## Stability of a bias point on a negative-resistance branch

**Result.** A device obeys $L\,dI/dt=V-F(I)$, with $F'=-r$ at the bias point. A capacitance $C$ lies across it, and a constant source feeds it through $R$. All four parameters are positive; $L$ represents the current build-up delay. Small deviations decay exponentially if and only if

$$R>r\quad\text{and}\quad rRC<L .$$

**Scaling.** Resistance and time are the two independent dimensions of $r,R,L,C$, which leaves two groups:

$$\rho=\frac{R}{r},\qquad \beta=\frac{L}{r^2C},\qquad\text{stable: }1<\rho<\beta .$$

Thus $r<R<L/(rC)$, a window that exists only if $r<\sqrt{L/C}$. At fixed $R$ the slope limit is $r<\min[R,\,L/(RC)]$; its two branches cross at $R=\sqrt{L/C}$, where the limit is largest.

**Limits.** Deviations vary as $e^{\lambda t}$. In each row the other parameters are fixed, and $R\ne r$.

| Limit | Deciding root $\lambda$ | Stable? | Correction equals leading term at |
|---|---|---|---|
| $C\to0$ or $L\to\infty$ | $-\frac{R-r}{L}\left(1+\frac{R^2C}{L}\right)$ | if $R>r$ | $R^2C=L$ |
| $C\to\infty$, $L\to0$ or $r\to\infty$ | $\frac rL-\frac1{rC}$ | no | $r^2C=L$ |
| $R\to0$ | $\frac rL-\frac RL$ | no | $R=r$ |
| $R\to\infty$ | $\lambda_0-\frac{\lambda_0-r/L}{RC(2\lambda_0-r/L)}$ | no | see proof |
| $r\to0$ | $\lambda_0+\frac rL\,\frac{\lambda_0+1/(RC)}{2\lambda_0+1/(RC)}$ | yes | see proof |

In the last two rows $\lambda_0$ is a root at the limit itself, assumed simple.

**Numbers.** A model test transistor on a curve tracer with $R=$ 1000 Ω has an assumed $r=$ 50 Ω and an assumed $L=$ 50 nH.

| Assumed $C$ (pF) | $\beta$ | Upper bound $L/(rC)$ (Ω) | $\operatorname{Re}\lambda$ (ns⁻¹) |
|---|---|---|---|
| 50 | 0.400 | 20 | 0.490 |
| 0.5 | 40 | 2000 | −0.500 |

Here $\rho=$ 20. In the first row the upper bound lies below $r$, so no source resistance stabilizes the point. In the second row the tracer lies inside the window. At this $R$ the crossover is $C=L/(rR)=$ 1 pF.

Which source resistances stabilize the test transistor at a given capacitance? The plot shows both bounds on $R$ against $C$ for fixed $r=$ 50 Ω and $L=$ 50 nH, with the two cases of the table as points. Stable values lie above $r$ and below $L/(rC)$, a window that narrows as $C$ grows and closes at $C=L/r^2=$ 20 pF.

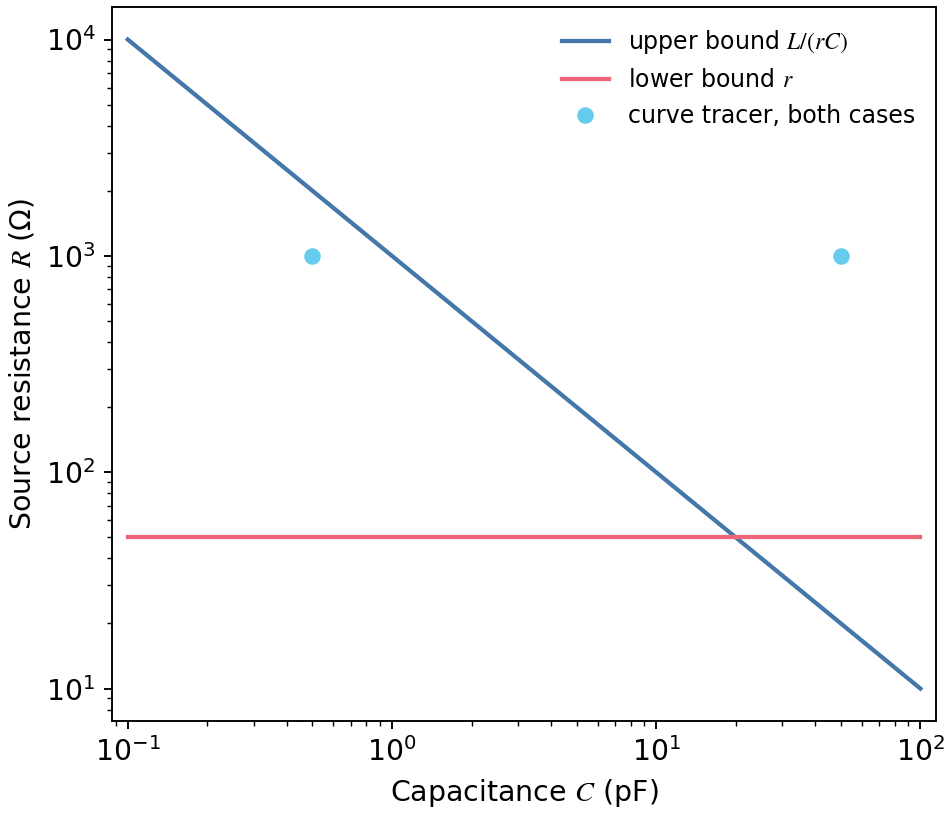

**Proof.** With deviations $v,i$ of voltage and current,

$$C\dot v=-\frac vR-i,\qquad L\dot i=v+ri,$$

$$\left(\lambda-\frac rL\right)\left(\lambda+\frac1{RC}\right)+\frac1{LC}=0 .\tag{1}$$

Expanded, this is $\lambda^2+P\lambda+Q=0$ with

$$P=\frac1{RC}-\frac rL,\qquad Q=\frac{1-r/R}{LC}.$$

Both roots of a real quadratic have negative real parts if and only if $P>0$ and $Q>0$, which are the two stated conditions.

Put $s=\lambda L/r$. Then (1) becomes

$$(s-1)(s+\beta/\rho)+\beta=0 .\tag{2}$$

- **$\beta\to\infty$, fixed $\rho$.** Dividing (2) by $\beta$ gives $s_0=1-\rho$. At first order $s_1/\rho=\rho s_0/\beta$, so $s=(1-\rho)(1+\rho^2/\beta)$. The other root tends to $-\infty$, since the sum is $1-\beta/\rho$.
- **Second and third rows.** Equation (2) reads $s=1-\beta/(s+\beta/\rho)$. Near $s=1$ this gives $1-\beta$ when $\beta$ and $\beta/\rho$ vanish, and $1-\rho$ when $\rho\to0$ at fixed $\beta$.
- **Last two rows.** Differentiating (1) with respect to $1/(RC)$ at fixed $C$, or to $r/L$ at fixed $L$, gives the first-order shifts. As $R\to\infty$, $P\to-r/L<0$; as $r\to0$, $P$ and $Q$ are positive.

The discriminant of (1) is $(r/L+1/(RC))^2-4/(LC)$. If it is negative, as in both numerical cases,

$$\operatorname{Re}\lambda=\frac12\left(\frac rL-\frac1{RC}\right).$$

For such oscillatory pairs, the two terms balance at $rRC=L$, the crossover for the last two rows of the limits table.